Lasso sensor selection with Cl₂ and HBr flows as causes and the throttle-valve angle as decoy

PROBLEM

In a model plasma etcher the etch rate responds to the Cl₂ and HBr flows. The throttle-valve angle follows the same flows but has no effect of its own on the rate. For wafer i, with Δ marking a deviation from the sample mean,

  Δrate = a₁ Δq₁ + a₂ Δq₂ + noise
  Δθ = g (Δq₁ + Δq₂) + Δh

Here q₁ is the Cl₂ flow, q₂ the HBr flow, θ the valve angle and h the part of the angle set by pump speed. Flows are in cm³/s at fixed reference conditions. In the sample, h is uncorrelated with both flows.

Given:
• standard deviation of each flow: S = 0.1 cm³/s
• correlation of the two flows: c = 0.2
• standard deviation of h: J = 0.015 rad in record A, 0.04 rad in record B
• wafers per record: n = 400
• lasso penalty: λ = 0.05 nm/s

Assumed model parameters:
• rate slopes: a₁ = 2 nm/cm³, a₂ = 1.5 nm/cm³
• valve gain: g = 0.2 rad per cm³/s
• noise: independent, Gaussian, mean zero, standard deviation σ = 0.1 nm/s

(a) In which record can the lasso recover the signs (+, +, 0) with probability tending to 1 as n grows, the sample covariances staying fixed?
(b) Which J separates the two outcomes?
(c) What happens at the stated n and λ?

SOLUTION, AS MARGIN COMMENTS

[1] Beside "standardise the features"
Divide each deviation by its standard deviation, taken with divisor n. The features xⱼ are then dimensionless, and every coefficient is in nm/s:

  β₁ = a₁S = 0.200 nm/s, β₂ = a₂S = 0.150 nm/s, β₃ = 0

With y the centred rate, the lasso minimises

  (1/2n) ‖y − Xb‖² + λ(|b₁| + |b₂| + |b₃|)

Both terms must be in (nm/s)², so λ is in nm/s.

[2] Beside "let C be the correlation matrix"
The angle has variance T² = 2g²S²(1 + c) + J², and its covariance with either flow is gS²(1 + c). Each flow therefore has the same correlation with the decoy:

  r = gS(1 + c)/T

  Record A: T = 0.0344 rad, r = 0.697
  Record B: T = 0.0506 rad, r = 0.474

Write C₁₁ for the 2×2 block of the flows, with 1 on the diagonal and c off it, and C₂₁ = (r, r). For |c| < 1 and J > 0 the matrix C is positive definite, so the minimiser is unique.

[3] Beside "by the optimality conditions"
The objective is convex, so b is the minimiser if and only if, for each j,

  xⱼᵀ(y − Xb)/n = λ sign(bⱼ) when bⱼ ≠ 0
  |xⱼᵀ(y − Xb)/n| ≤ λ when bⱼ = 0

Try b₃ = 0. Let β and b now denote the two flow coefficients, u = sign(β), and let w = Xᵀ(noise)/n have flow part w₁ and decoy part w₂. The flow equations give

  b = β − C₁₁⁻¹(λu − w₁)

Inserting this in the decoy's condition gives

  |λκ + v| ≤ λ, with κ = C₂₁C₁₁⁻¹u and v = w₂ − C₂₁C₁₁⁻¹w₁

Signs are recovered exactly when this holds and b has the signs u. The decoy is thus tested against the shrinkage that the penalty itself causes: β enters κ through its signs, not its size.

[4] Beside "for two equally correlated sensors"
Both slopes are positive, so u = (1, 1)ᵀ. Since C₁₁u = (1 + c)u, also C₁₁⁻¹u = u/(1 + c), and

  κ = 2r/(1 + c) = 2gS/T

The strict condition κ < 1 reads 2r < 1 + c. If a₂ were negative, u = (1, −1)ᵀ would give κ = 0 with the same sensor data. The condition belongs to the features and the signs together.

[5] Beside "the condition is necessary"
Because w has covariance σ²C/n, v is Gaussian with mean zero and standard deviation

  τ = (σ/√n) √(1 − 2r²/(1 + c)) = σJ/(T√n)

If κ > 1, comment [3] demands v ≤ −(κ − 1)λ. A variable symmetric about zero does this with probability at most 1/2, whatever λ ≥ 0 was fixed beforehand. More wafers do not lift this bound. At κ = 1 the demand is −2λ ≤ v ≤ 0, and the bound is again 1/2.

If the correlations instead vary with n and converge, a limit κ > 1 makes κ > 1 for all large n, so a limit κ ≤ 1 is necessary.

[6] Beside "for a suitable penalty"
Let κ < 1, and let λ → 0 while λ√n → ∞. Then (1 − κ)λ/τ → ∞, so the decoy stays out with probability tending to 1. The shift λC₁₁⁻¹u and the noise C₁₁⁻¹w₁ both tend to zero, so b tends to β and has its signs. This proves sufficiency.

[7] Answer to (a)
  Record A: κ = 1.16, above 1. Consistent sign recovery is impossible.
  Record B: κ = 0.791, below 1. It is possible with the penalty of [6].

[8] Answer to (b)
κ < 1 means T > 2gS. Squaring and inserting T² gives J² > 2g²S²(1 − c). The boundary is

  J* = gS√(2(1 − c)) = 0.0253 rad

The angle needs more than this much movement of its own. At J* itself κ = 1, and recovery fails by [5].

[9] Answer to (c), the probabilities
With Φ the standard normal distribution function, the decoy's condition holds with probability

  P = Φ((1 − κ)λ/τ) − Φ(−(1 + κ)λ/τ)

Record A: τ = 0.00218 nm/s and P = 1.01 × 10⁻⁴. Sign recovery cannot be more probable than this.

Record B: τ = 0.00395 nm/s and P = 0.996. The flow coefficients must also come out positive. Each has mean βⱼ − λ/(1 + c), that is 0.158 nm/s for Cl₂ and 0.108 nm/s for HBr, and standard deviation σ/√(n(1 − c²)) = 0.00510 nm/s. Subtracting both probabilities of a wrong sign from P leaves 0.996, so full sign recovery has probability 0.996 to three figures.

J, the standard deviation of h, is varied in the plot of P for three record lengths n, with S = 0.1 cm³/s, c = 0.2, g = 0.2 rad per cm³/s, σ = 0.1 nm/s and λ = 0.05 nm/s held fixed. The curves cross at J*, where P is close to 1/2. More wafers lower P to the left of J* and raise it to the right, so the transition sharpens without moving.

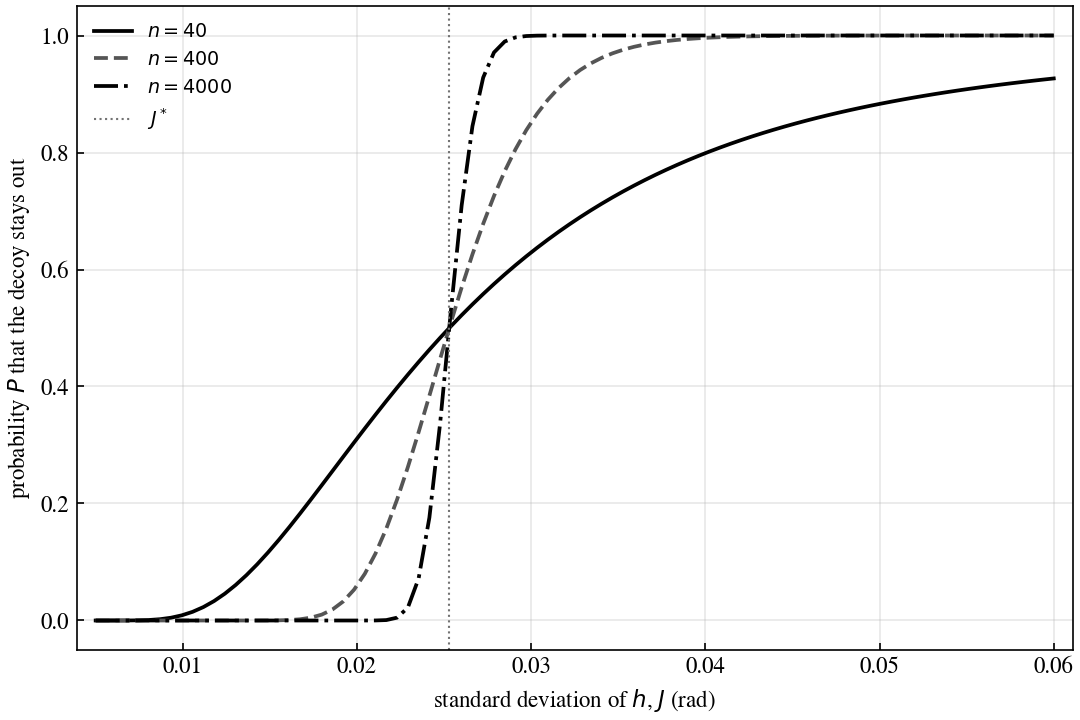

[10] Answer to (c), the false slope
Set the noise to zero in record A and take all three coefficients positive. The optimality equations then give

  b₃ = λ(κ − 1)T²/J² = 0.0427 nm/s
  bⱼ = βⱼ − (λ + r b₃)/(1 + c) for j = 1, 2

The flow coefficients are 0.134 nm/s for Cl₂ and 0.0836 nm/s for HBr. All three are positive, as supposed, so this is the minimiser. Returned to physical units, the valve angle receives a slope b₃/T = 1.24 nm/s per rad, although its true slope is zero. Noise did not create this slope: the penalty did, by shrinking two flows whose sum the valve angle tracks.